Dear Ingrid,

When the bias on a chlorine-starved trench bottom is pulsed faster than the surface coverage can respond, the mean removal rate per site is d a b/(a + d b). For very long pulses it is d a b/(a + b). Using the second formula for short pulses is a tempting mistake, so I set out the mistake first and then the repair.

THE MODEL

Let θ be the fraction of silicon surface sites at the trench bottom that carry chlorine. An empty site is filled at rate a, whether the bias is on or off. A filled site is emptied by ions at rate b while the bias is on, and not at all while it is off. Each removal carries silicon away and leaves the site empty. There is no other loss of chlorine and no other etching. The bias has period T and is on for a fraction d of it, with 0 < d < 1. Thus

bias on:  dθ/dt = a(1 − θ) − bθ
bias off: dθ/dt = a(1 − θ)

The mean removal rate R is the average of bθ over the on-phase, multiplied by d. We want R in the repeating state, where θ returns to its starting value after each period.

For numbers I take a model trench bottom with assumed rates a = 5 s⁻¹ and b = 45 s⁻¹. It is neutral-starved in the sense that a < b. I also assume that emptying every site once lowers the surface by 0.1 nm. The bias has d = 0.2 and T = 1 ms.

THE WRONG ATTEMPT (its answer is false for these pulses)

(1) With the bias on, the coverage is steady, so a(1 − θ) = bθ and θ = a/(a + b).
(2) The removal rate during the on-phase is therefore ab/(a + b).
(3) The bias is on for a fraction d of the time, so R = d a b/(a + b).

For the model this gives R = 0.900 s⁻¹, or 0.0900 nm/s. That is the wrong answer.

THE SYMPTOM

Count the chlorine over one period. During the on-phase of the wrong attempt, filling and emptying balance, so θ stays at a/(a + b). During the off-phase, empty sites go on filling and nothing is removed. The coverage then rises by

[b/(a + b)] {1 − exp[−a(1 − d)T]}

and the period ends with more chlorine than it began with. The state does not repeat, although a repeating state was assumed.

In the model this unaccounted uptake amounts to 3.59 fillings per site per second, while a site can hold one. The claimed removal cannot dispose of it.

THE FAULTY LINE

It is line (1). When the bias comes on, the difference between θ and a/(a + b) decays as exp[−(a + b)t]. Line (1) describes nearly all of the on-phase if (a + b)dT is much larger than 1. Here this product is 0.0100. The bias goes off long before the steady coverage is reached.

THE MENDED DERIVATION

Start with short pulses. In the off-phase dθ/dt is at most a, so θ rises by at most a(1 − d)T. In the repeating state it falls by the same amount during the on-phase, and it does so steadily. The total swing of θ therefore vanishes as T → 0, and one constant coverage serves for the whole period. Chlorine arrives all the time but leaves during the fraction d:

a(1 − θ) = d b θ, so θ = a/(a + d b)

R_fast = d b θ = d a b/(a + d b)

The swing is small compared with θ itself when (1 − d)(a + d b)T is much less than 1. In the model this product is 0.0112.

For any period, write k = a + b, G = exp[−a(1 − d)T] and E = exp(−k d T). With t counted from the moment the bias comes on, the on-phase coverage is

θ(t) = a/k + u exp(−kt)

The off-phase multiplies the empty fraction by G. Requiring θ to repeat gives

b/k − u = (b/k − uE)G, so u = (b/k)(1 − G)/(1 − GE)

Integrating bθ over the on-phase and dividing by T gives

R(T) = d a b/k + (b²/k²) (1 − G)(1 − E)/[T(1 − GE)]

The first term is the wrong attempt's answer. The second is the contribution of chlorine stored during the off-phase.

As T → 0, the factors 1 − G, 1 − E and 1 − GE approach a(1 − d)T, k d T and (a + d b)T. The two terms then add up to R_fast. As T → ∞, the second term vanishes, because (1 − G)(1 − E)/(1 − GE) never exceeds 1. This leaves

R_slow = d a b/(a + b)

So the wrong attempt's formula is the correct limit for long pulses.

Between the limits R falls steadily as T grows. To see this, put x = a(1 − d)T and y = k d T, which turns the last factor of R(T) into

2/{T[coth(x/2) + coth(y/2)]}

The function z coth z has the derivative (sinh 2z − 2z)/(2 sinh² z), which is positive for z > 0. The denominator therefore grows with T.

The full R(T) is compared with its two limits, R_fast and R_slow, for the model trench bottom, with a = 5 s⁻¹, b = 45 s⁻¹ and d = 0.2 held fixed. The curve starts at R_fast for short periods, makes most of its descent between 100 ms and 10 s, and approaches R_slow for long ones.

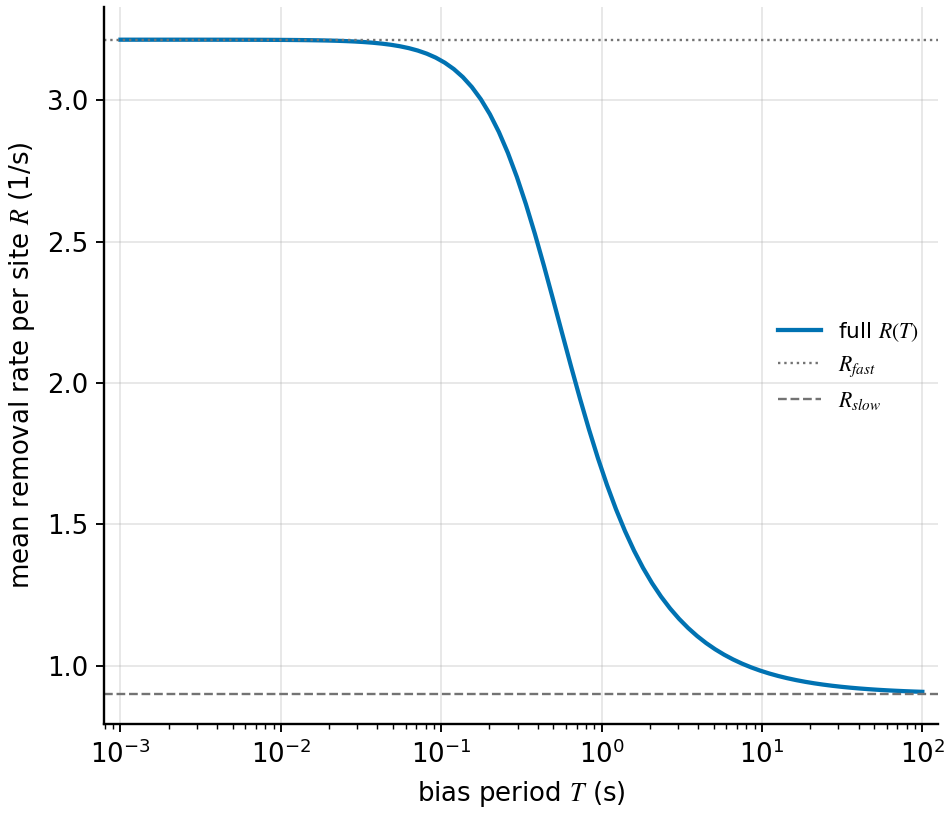

THE SIZE OF THE ERROR

For the model trench bottom, R_fast = 3.21 s⁻¹, or 0.321 nm/s. The full formula at T = 1 ms differs from R_fast by a relative amount of 2.4 × 10⁻⁶, so the fast limit applies. The true rate exceeds the wrong one by the factor

R_fast/R_slow = (a + b)/(a + d b) = 3.57

Put the other way, the wrong attempt misses a fraction (1 − d)b/(a + b) of the etching, here 72 %.

The factor has a ceiling:

1/d − (a + b)/(a + d b) = a(1 − d)/[d(a + d b)] > 0

It therefore stays below 1/d, here 5, and approaches that value as a/b → 0. If a deeper trench halves a and leaves b unchanged, the factor rises from 3.57 to 4.13. The error grows with starvation.

A scan of the period at fixed d, a and b shows the passage from one limit to the other:

T = 1 ms: R = 3.21 s⁻¹
T = 100 ms: R = 3.14 s⁻¹
T = 1 s: R = 1.70 s⁻¹
T = 10 s: R = 0.981 s⁻¹

The ion dose received with the bias on, per unit time, is the same in all four lines if the ion flux during the on-phase is the same. The difference comes from the coverage that the ions meet. Under continuous bias the model gives ab/(a + b) = 4.50 s⁻¹. Fast pulsing keeps 71.4 % of that rate with the bias on for 20 % of the time, because the ions use chlorine that was adsorbed while the bias was off.

With best wishes,
Tomas